\section*{The frequency comb and its carrier-envelope offset}

A light pulse circulates in a laser cavity, and a fixed fraction of its field leaves through the output mirror once per round trip. We take the light to be a plane wave of one polarisation and write its electric field at a fixed plane as the real part of a complex field $E(t)$. A wave of angular frequency $\omega=2\pi f$ varies as $e^{i(kz-\omega t)}$, and the Fourier pair is
\begin{equation}\label{eq:fourier}
\tilde E(\omega)=\int_{-\infty}^{\infty}E(t)\,e^{i\omega t}\,dt,
\qquad
E(t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\tilde E(\omega)\,e^{-i\omega t}\,d\omega .
\end{equation}
The carrier frequency $\omega_c=2\pi f_c$ is a reference frequency inside the spectrum of the pulse, and $\lambda_c=c/f_c$ is its vacuum wavelength. The letter $n$ numbers the spectral lines; the refractive indices are $n_p$ (phase) and $n_g$ (group).

Three premises define the laser.
\begin{enumerate}
\item The spectrum $\tilde E_0(\omega)$ of pulse number $0$ is smooth and vanishes outside a finite band of positive frequencies.
\item Gain balances loss across this band, and every round trip multiplies the spectrum by the same factor $e^{i\psi(\omega)}$, with $\psi$ real.
\item Across the band the round-trip phase is linear in frequency, with a positive slope $T$:
\begin{equation}\label{eq:linear}
\psi(\omega)=\psi_c+T(\omega-\omega_c).
\end{equation}
\end{enumerate}

\subsection*{Problem 1. What one round trip does}

Express pulse number $m$ in terms of pulse number $0$, and find how the phase of the carrier under the envelope changes from one pulse to the next.

\paragraph{Solution.} Collect the terms of \eqref{eq:linear} into one that is proportional to $\omega$ and one that is constant:
\begin{equation}\label{eq:Phi}
\psi(\omega)=\omega T-\Phi,\qquad \Phi=\omega_cT-\psi_c .
\end{equation}

\textbf{Predict.} \emph{One of these two terms moves the pulse in time. Which one, and what does the other do?}

Insert the factor $e^{i\psi}$ into the inverse transform \eqref{eq:fourier}. The constant comes out of the integral, and the term $\omega T$ joins the time:
\begin{equation}\label{eq:onetrip}
E_1(t)=\frac{e^{-i\Phi}}{2\pi}\int\tilde E_0(\omega)\,e^{-i\omega(t-T)}\,d\omega=e^{-i\Phi}E_0(t-T).
\end{equation}
The pulse returns with its shape unchanged, delayed by $T$ and multiplied by a phase factor. The repetition rate is therefore $f_{\mathrm{rep}}=1/T$. Whole turns in $\Phi$ leave the factor unchanged, so we remove them and define the phase slip
\begin{equation}\label{eq:reduce}
\Delta\varphi=\Phi-2\pi M,\qquad M=\left\lfloor\frac{\Phi}{2\pi}\right\rfloor,\qquad 0\le\Delta\varphi<2\pi ,
\end{equation}
where the brackets mean rounding down to an integer. Applying \eqref{eq:onetrip} $m$ times gives
\begin{equation}\label{eq:pulsem}
E_m(t)=e^{-im\Delta\varphi}E_0(t-mT).
\end{equation}

To see what the slip means, take $E_0(t)=A(t)\,e^{-i(\omega_ct+\varphi_0)}$ with a real envelope $A$ that peaks at $t=0$. Then
\begin{equation}\label{eq:realfield}
\mathrm{Re}\,E_m(t)=A(t-mT)\cos\left[\omega_c(t-mT)+\varphi_0+m\Delta\varphi\right].
\end{equation}
The phase of the cosine at the peak of the envelope, called the carrier-envelope phase, is $\varphi_m=\varphi_0+m\Delta\varphi$. It grows by $\Delta\varphi$ per pulse, which fixes our sign convention. By \eqref{eq:Phi}, $\Phi=\omega T-\psi(\omega)$ at every frequency of the band, so the slip does not depend on which of them is called the carrier.

\subsection*{Problem 2. The slip from two velocities}

Let the round trip consist of segments of length $L_j$ and wavenumber $k_j(\omega)$, a segment that is crossed twice being counted twice. Assume that mirrors and gain add no phase. Express $\Phi$ through phase and group velocities, and then through refractive indices.

\paragraph{Solution.} The round-trip phase is $\psi=\sum_jk_jL_j$. The phase and group velocities of a segment are defined by $1/v_{p,j}=k_j/\omega$ and $1/v_{g,j}=dk_j/d\omega$, both taken at $\omega_c$. The value and the slope of $\psi$ at the carrier are then
\begin{equation}\label{eq:valueslope}
\psi_c=\omega_c\sum_j\frac{L_j}{v_{p,j}}\equiv\frac{\omega_cL_{\mathrm{rt}}}{v_p},
\qquad
T=\sum_j\frac{L_j}{v_{g,j}}\equiv\frac{L_{\mathrm{rt}}}{v_g}.
\end{equation}
Here $L_{\mathrm{rt}}=\sum_jL_j$ is the round-trip length, and the last step in each equation defines the cavity's mean velocity $v_p$ or $v_g$.

\textbf{Predict.} \emph{Suppose that the crests outrun the envelope, $v_p>v_g$. Is $\Phi$ positive or negative?}

Substituting \eqref{eq:valueslope} into \eqref{eq:Phi} gives
\begin{equation}\label{eq:slip}
\Phi=\omega_cL_{\mathrm{rt}}\left(\frac{1}{v_g}-\frac{1}{v_p}\right),\qquad \Delta\varphi=\Phi \bmod 2\pi .
\end{equation}
It is positive. A crest completes the round trip in the time $L_{\mathrm{rt}}/v_p$ and the envelope in the time $L_{\mathrm{rt}}/v_g$. While the envelope is still on its way, the carrier at the observation plane advances by $\omega_c$ times the difference.

In a medium with $k=\omega n_p/c$, the group index $n_g=c\,dk/d\omega$ is
\begin{equation}\label{eq:groupindex}
n_g=n_p+\omega\frac{dn_p}{d\omega}=n_p-\lambda\frac{dn_p}{d\lambda},
\end{equation}
because the vacuum wavelength $\lambda=2\pi c/\omega$ obeys $d\omega/\omega=-d\lambda/\lambda$. With $\omega_c/c=2\pi/\lambda_c$, equation \eqref{eq:slip} becomes
\begin{equation}\label{eq:slipindex}
\Phi=\frac{2\pi}{\lambda_c}\sum_jL_j\,(n_{g,j}-n_{p,j})=-2\pi\sum_jL_j\left.\frac{dn_{p,j}}{d\lambda}\right|_{\lambda_c}.
\end{equation}
A vacuum segment has $n_g=n_p=1$: it adds to the period $T$ and adds nothing to the slip. A dispersive segment adds to both.

\subsection*{Problem 3. The spectrum of a finite train}

Find the spectrum of $N\ge2$ successive pulses. Locate the peaks of the interference between them and find how their width depends on $N$.

\paragraph{Solution.} By \eqref{eq:fourier}, a delay $mT$ multiplies a spectrum by $e^{im\omega T}$. The pulses \eqref{eq:pulsem} with $m=0,\dots,N-1$ therefore have the total spectrum
\begin{equation}\label{eq:sum}
\tilde E^{(N)}(\omega)=\tilde E_0(\omega)\sum_{m=0}^{N-1}e^{imu},\qquad u=\omega T-\Delta\varphi .
\end{equation}

\textbf{Predict.} \emph{Without a slip, all terms of the sum are in phase at the multiples of $f_{\mathrm{rep}}$. Does a small positive slip change the spacing of these frequencies, move them up, or move them down?}

The geometric sum equals $(1-e^{iNu})/(1-e^{iu})$, and $|1-e^{iu}|^2=4\sin^2(u/2)$. Hence
\begin{equation}\label{eq:grating}
\left|\tilde E^{(N)}(\omega)\right|^2=\left|\tilde E_0(\omega)\right|^2\,\frac{\sin^2(Nu/2)}{\sin^2(u/2)} .
\end{equation}
A sum of $N$ numbers of unit modulus has its largest modulus, $N$, when they all have the same phase. The interference factor thus reaches its maximum $N^2$ at $u=2\pi n$ with integer $n$, that is, at $2\pi fT=2\pi n+\Delta\varphi$. Dividing by $2\pi T$ gives the comb equation:
\begin{equation}\label{eq:comb}
f_n=n f_{\mathrm{rep}}+f_{\mathrm{ceo}},\qquad f_{\mathrm{ceo}}=f_{\mathrm{rep}}\,\frac{\Delta\varphi}{2\pi}.
\end{equation}
The spacing is unchanged, and every peak moves up by the same amount, the carrier-envelope offset frequency $f_{\mathrm{ceo}}$. The zeros next to a peak lie at $u=2\pi n\pm2\pi/N$, a distance $f_{\mathrm{rep}}/N$ to either side, so the peaks narrow as $1/N$.

The peaks stay in place while they sharpen, as the figure shows for the interference factor of \eqref{eq:grating}, divided by $N^2$, with $N=2$, $4$ and $8$ pulses and the fixed slip $\Delta\varphi=\pi/2$. This quarter turn puts each peak a distance $f_{\mathrm{ceo}}=f_{\mathrm{rep}}/4$ above a multiple of $f_{\mathrm{rep}}$. Two pulses already fix the positions of the comb lines, and further pulses suppress the light between them.

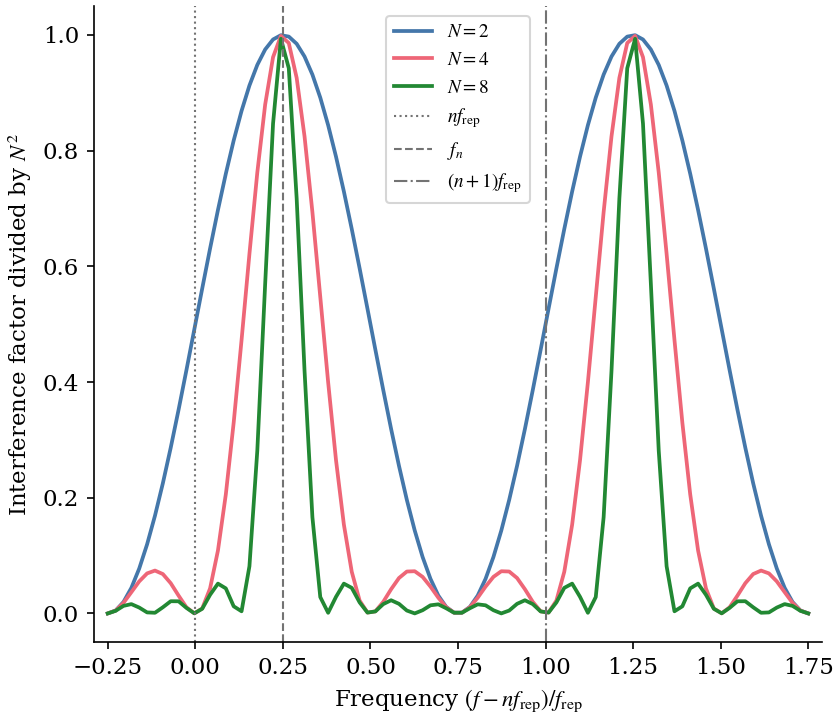

The convention \eqref{eq:reduce} puts the offset in the range $0\le f_{\mathrm{ceo}}<f_{\mathrm{rep}}$. Using $\Phi$ in place of $\Delta\varphi$ would raise the offset by $Mf_{\mathrm{rep}}$ and lower each line number by $M$, leaving the set of frequencies as it is.

\subsection*{Problem 4. The endless train}

Let $E(t)=\sum_mE_m(t)$, with $m$ running over all integers. (a) Write $E$ as a sum of monochromatic waves and find their amplitudes. (b) Compare their frequencies with the resonances of the cavity. (c) Find the frequencies in the signal of a detector that responds to $|E|^2$.

\paragraph{Solution.} (a) By premise 1, $E_0(t)$ falls off faster than any power of $t$, so the sum converges. Replace $t$ by $t+T$ in \eqref{eq:pulsem} and shift the summation index by one:
\begin{equation}\label{eq:quasi}
E(t+T)=e^{-i\Delta\varphi}E(t).
\end{equation}

\textbf{Predict.} \emph{A Fourier series needs a periodic function. By what factor can you multiply $E(t)$ to obtain one?}

The factor $e^{2\pi if_{\mathrm{ceo}}t}$ gains the phase $2\pi f_{\mathrm{ceo}}T=\Delta\varphi$ in one period and so cancels the slip. The product $E(t)\,e^{2\pi if_{\mathrm{ceo}}t}$ has period $T$ and is a series in $e^{-2\pi inf_{\mathrm{rep}}t}$. Dividing the factor out again gives
\begin{equation}\label{eq:series}
E(t)=\sum_na_n\,e^{-2\pi if_nt},\qquad a_n=\frac{1}{T}\int_0^TE(t)\,e^{2\pi if_nt}\,dt .
\end{equation}
Insert the pulses \eqref{eq:pulsem} into the integral and substitute $t'=t-mT$ in term $m$. The substitution produces the factor $e^{2\pi if_nmT}=e^{im\Delta\varphi}$, which cancels the phase of that pulse. The shifted intervals join up to cover the whole time axis, and so
\begin{equation}\label{eq:amplitudes}
a_n=f_{\mathrm{rep}}\,\tilde E_0(2\pi f_n).
\end{equation}
The single pulse sets the amplitudes of the lines, while $T$ and $\Delta\varphi$ set their positions. Lines outside the band have zero amplitude.

(b) A wave is resonant when its round-trip phase is a multiple of $2\pi$. At a comb line, \eqref{eq:Phi} and \eqref{eq:reduce} give
\begin{equation}\label{eq:resonance}
\psi(2\pi f_n)=2\pi n+\Delta\varphi-\Phi=2\pi(n-M).
\end{equation}
The comb lines are thus the cavity resonances, line $n$ being the mode with $n-M$ wavelengths in a round trip.

(c) Taking the squared modulus of \eqref{eq:quasi} removes the phase factor, so $|E|^2$ has period $T$. Its frequencies are multiples of $f_{\mathrm{rep}}$, whatever the slip: the offset cancels in every difference $f_n-f_{n'}$.

\subsection*{Problem 5. The $f$--$2f$ beat}

An ideal frequency doubler produces the field $E_2=\kappa E^2$, with a constant $\kappa$. The fields $E$ and $E_2$ are superposed in the same spatial mode and polarisation on a detector that responds to $|E+E_2|^2$. (a) Show that the signal can carry the offset, and find the bandwidth that this needs. (b) Show that broadening the spectrum outside the cavity by self-phase modulation, $E\to E\,e^{i\gamma|E|^2}$ with a real constant $\gamma$, keeps the offset.

\paragraph{Solution.} (a) Squaring \eqref{eq:series} produces all the sums $f_n+f_{n'}$.

\textbf{Predict.} \emph{Does the doubled field have twice the line spacing, twice the offset, or both?}

Since $f_n+f_{n'}=(n+n')f_{\mathrm{rep}}+2f_{\mathrm{ceo}}$, and $n+n'$ takes odd as well as even values, the spacing stays and the offset doubles:
\begin{equation}\label{eq:doubled}
E_2(t)=\kappa\sum_lb_l\,e^{-2\pi i(lf_{\mathrm{rep}}+2f_{\mathrm{ceo}})t},\qquad b_l=\sum_na_na_{l-n}.
\end{equation}
The second harmonic of line $n$ belongs to $l=2n$. Its distance from line $2n$ of the original comb is
\begin{equation}\label{eq:f2f}
2f_n-f_{2n}=2(nf_{\mathrm{rep}}+f_{\mathrm{ceo}})-(2nf_{\mathrm{rep}}+f_{\mathrm{ceo}})=f_{\mathrm{ceo}} .
\end{equation}
The line number has dropped out, so every such pair beats at the same frequency.

The full signal is $|E|^2+|E_2|^2+2\,\mathrm{Re}(E_2E^*)$. The first two terms have period $T$. The cross term follows from \eqref{eq:series} and \eqref{eq:doubled}:
\begin{equation}\label{eq:cross}
E_2E^*=\sum_pC_p\,e^{-2\pi i(pf_{\mathrm{rep}}+f_{\mathrm{ceo}})t},\qquad C_p=\kappa\sum_lb_{l+p}\,a_l^* .
\end{equation}
Its real part oscillates at the frequencies $|pf_{\mathrm{rep}}+f_{\mathrm{ceo}}|$ with integer $p$. For a nonzero offset, the terms $p=0$ and $p=-1$ fall between $0$ and $f_{\mathrm{rep}}$. Provided $C_0$ and $C_{-1}$ do not vanish, there are beats at
\begin{equation}\label{eq:beats}
f_{\mathrm{ceo}}\qquad\text{and}\qquad f_{\mathrm{rep}}-f_{\mathrm{ceo}} .
\end{equation}
The slips $\Delta\varphi$ and $2\pi-\Delta\varphi$ give the same pair of frequencies. To tell them apart, increase the slip slightly at fixed $f_{\mathrm{rep}}$: by \eqref{eq:comb}, the beat that rises is $f_{\mathrm{ceo}}$.

If the occupied lines run from $n_{\min}$ to $n_{\max}$, then $b_l=0$ for $l<2n_{\min}$. A nonzero $C_0$ therefore requires $n_{\max}\ge2n_{\min}$, or, in terms of the lowest and highest occupied frequencies, $f_{\max}\ge2f_{\min}-f_{\mathrm{ceo}}$. The spectrum must span an octave, less the offset.

(b) Because $|E|^2$ has period $T$, so has the factor $e^{i\gamma|E|^2}$. The broadened field thus obeys \eqref{eq:quasi} with the same $\Delta\varphi$. That relation was the premise of the series \eqref{eq:series}, so any new lines lie on the comb \eqref{eq:comb}, and part (a) applies to the broadened field with its new amplitudes.

\subsection*{Problem 6. A wedge pair as a tuning element}

Two identical glass wedges of apex angle $\beta$ touch along their slanted faces and form a plane-parallel plate normal to the beam. Sliding one wedge along the common face, with a displacement $x$ transverse to the beam, makes the thickness
\begin{equation}\label{eq:thickness}
d=d_0+x\tan\beta .
\end{equation}
The plate stands in a linear cavity of mirror spacing $D$. The rest of the path is vacuum, the faces are taken not to reflect, and mirrors and gain add no phase. Across the band the glass has the wavenumber
\begin{equation}\label{eq:glass}
k(\omega)=\frac{n_p\omega_c+n_g(\omega-\omega_c)}{c},
\end{equation}
where from now on the constants $n_g>n_p>1$ are its indices at the carrier. Premise 3 then holds at each setting of the wedge, and we compare steady states.

(a) Find the displacement that changes $\Phi$ by $2\pi$. (b) Find how the offset and the lines move with $x$ at fixed $D$. (c) Repeat this with $D$ adjusted to hold $f_{\mathrm{rep}}$ constant. (d) What would the plate do outside the cavity?

\paragraph{Solution.} (a) A round trip contains the length $2d$ of glass and the length $2(D-d)$ of vacuum. Equations \eqref{eq:valueslope} and \eqref{eq:slipindex} give
\begin{equation}\label{eq:cavity}
T=\frac{2\left[D+(n_g-1)d\right]}{c},\qquad \frac{\Phi}{2\pi}=\frac{2d\,(n_g-n_p)}{\lambda_c}.
\end{equation}
By \eqref{eq:thickness}, $\Phi$ is linear in $x$ and gains one full turn over the displacement
\begin{equation}\label{eq:xturn}
x_{2\pi}=\frac{\lambda_c}{2(n_g-n_p)\tan\beta}.
\end{equation}

(b) Adding glass increases $\Phi$, and it also lengthens the period.

\textbf{Predict.} \emph{The slip grows with $x$. Does a line near the carrier then move up or down?}

Differentiating $f_{\mathrm{rep}}=1/T$ with \eqref{eq:cavity} gives
\begin{equation}\label{eq:dfrep}
\frac{1}{f_{\mathrm{rep}}}\frac{df_{\mathrm{rep}}}{dx}=-\frac{2f_{\mathrm{rep}}(n_g-1)\tan\beta}{c}.
\end{equation}
Write the comb equation as $f_n=f_{\mathrm{rep}}(n+\Delta\varphi/2\pi)$. Over a range of $x$ in which $M$ is constant, $\Delta\varphi/2\pi$ has the slope $1/x_{2\pi}$, and the product rule gives
\begin{equation}\label{eq:dfn}
\frac{df_n}{dx}=\frac{f_{\mathrm{rep}}}{x_{2\pi}}+\frac{f_n}{f_{\mathrm{rep}}}\frac{df_{\mathrm{rep}}}{dx}
=\frac{f_{\mathrm{rep}}}{x_{2\pi}}\left(1-\frac{f_n}{f_*}\right),
\qquad f_*=f_c\,\frac{n_g-n_p}{n_g-1}.
\end{equation}
The comb contracts about the frequency $f_*$: values of $f_n$ below it rise, and those above it fall. The case $n=0$ is the offset, which rises as long as $f_{\mathrm{ceo}}<f_*$. Since $n_p>1$, we have $f_*<f_c$, and a line at the carrier moves down. This agrees with \eqref{eq:resonance}: more glass increases the round-trip phase at the carrier, so a given mode must go to a lower frequency to keep its phase.

When $\Phi$ passes a multiple of $2\pi$, $M$ increases by one, the offset drops from $f_{\mathrm{rep}}$ to zero, and each mode's line number increases by one. The mode frequencies themselves stay continuous.

(c) By \eqref{eq:cavity}, $T$ stays constant if a thickness change $\delta d$ is accompanied by
\begin{equation}\label{eq:mirror}
\delta D=-(n_g-1)\,\delta d .
\end{equation}
This changes a vacuum path, so it leaves $\Phi$ alone. The term with $df_{\mathrm{rep}}/dx$ in \eqref{eq:dfn} is now absent, and the whole comb moves up rigidly at the rate $f_{\mathrm{rep}}/x_{2\pi}$.

(d) Outside the cavity, each pulse crosses the plate once.

\textbf{Predict.} \emph{Can the plate change the offset from there?}

The calculation of Problems 1 and 2, applied to one crossing, gives every pulse the same delay and adds the same amount, $2\pi d(n_g-n_p)/\lambda_c$, to every $\varphi_m$. The difference $\varphi_{m+1}-\varphi_m$ and the period are unchanged, and so is the offset. Inside the cavity, pulse $m$ has made $m$ more round trips through the glass than pulse $0$, and the phase accumulates.

\subsection*{Problem 7. A model of a fused-silica wedge pair}

The laser of Problem 6 has the carrier wavelength $\lambda_c=800$ nm and, at $x=0$, the repetition rate $f_{\mathrm{rep}}=100$ MHz. Represent a fused-silica wedge pair by a model glass of the form \eqref{eq:glass} with the assumed indices $n_p=1.45$ and $n_g=1.465$, an assumed apex angle $\beta=0.05$ rad and an assumed thickness $d_0=1.5$ mm. All the numbers that follow belong to this model.

(a) Find the slip and the offset at $x=0$. (b) Let the output be broadened so that both beats \eqref{eq:beats} are present. Find the $f$--$2f$ beat of the line nearest to 1100 nm. (c) Find the tuning rate. (d) Find the smallest positive $x$ at which successive pulses have opposite fields, and the resulting changes in the comb.

\paragraph{Solution.} (a) The first of equations \eqref{eq:cavity} fixes the mirror spacing, $D=1498.26$ mm. The second gives $\Phi/2\pi=56.25$. Thus $M=56$, and the remainder gives
\begin{equation}
\Delta\varphi=1.57\ \mathrm{rad},\qquad f_{\mathrm{ceo}}=25\ \mathrm{MHz}.
\end{equation}
This slip is a quarter of a turn, so by \eqref{eq:quasi} the field repeats after four pulses.

(b) The nearest line has $n=2.73 \times 10^{6}$. The comb equation gives
\begin{equation}
f_n=272.538625\ \mathrm{THz},\qquad f_{2n}=545.077225\ \mathrm{THz},
\end{equation}
and therefore $2f_n-f_{2n}=25$ MHz, the offset found in (a). The companion beat lies at 75 MHz.

(c) One turn of slip takes $\lambda_c/(n_g-n_p)=53.3\ \mu\mathrm{m}$ of glass per round trip. The plate is crossed twice, so its thickness must change by $26.7\ \mu\mathrm{m}$. Equation \eqref{eq:xturn} gives
\begin{equation}
x_{2\pi}=0.533\ \mathrm{mm},\qquad \frac{f_{\mathrm{rep}}}{x_{2\pi}}=188\ \mathrm{MHz/mm}.
\end{equation}

\textbf{Predict.} \emph{At fixed $D$ the repetition rate changes too. Does this matter more for the offset or for an optical line?}

Compare each frequency with $f_*=12.1$ THz in \eqref{eq:dfn}. For the offset, the ratio $f_{\mathrm{ceo}}/f_*$ lowers the tuning rate by 2.07 parts per million. At the carrier, $f_c/f_*=31$, so the change of repetition rate dominates, and a line there falls at 5630 MHz/mm. On the detector, pushing the wedge in raises the lower beat and lowers the upper one, which identifies the lower beat as $f_{\mathrm{ceo}}$.

(d) By \eqref{eq:pulsem}, opposite fields require the slip $\pi$. Starting from the slip found in (a), the displacement is
\begin{equation}
x=x_{2\pi}\,\frac{\pi-\Delta\varphi}{2\pi}=0.133\ \mathrm{mm},
\end{equation}
which thickens the plate by $6.67\ \mu\mathrm{m}$. At fixed $D$, equation \eqref{eq:cavity} shows that the repetition rate falls by 207 Hz. The offset becomes half of the new repetition rate, 49.9999 MHz, and the two beats \eqref{eq:beats} merge.

The line nearest the carrier has $n=3.75 \times 10^{6}$. It gains 25.0 MHz from the offset and loses 775 MHz from the term $nf_{\mathrm{rep}}$, so it falls by 750 MHz.

If the cavity is also shortened by $3.10\ \mu\mathrm{m}$, as \eqref{eq:mirror} prescribes, the repetition rate returns to 100 MHz while the slip stays at $\pi$. Every line then lies 25 MHz above its position at $x=0$, and the $f$--$2f$ beat of the model laser is $2f_n-f_{2n}=f_{\mathrm{ceo}}=50$ MHz.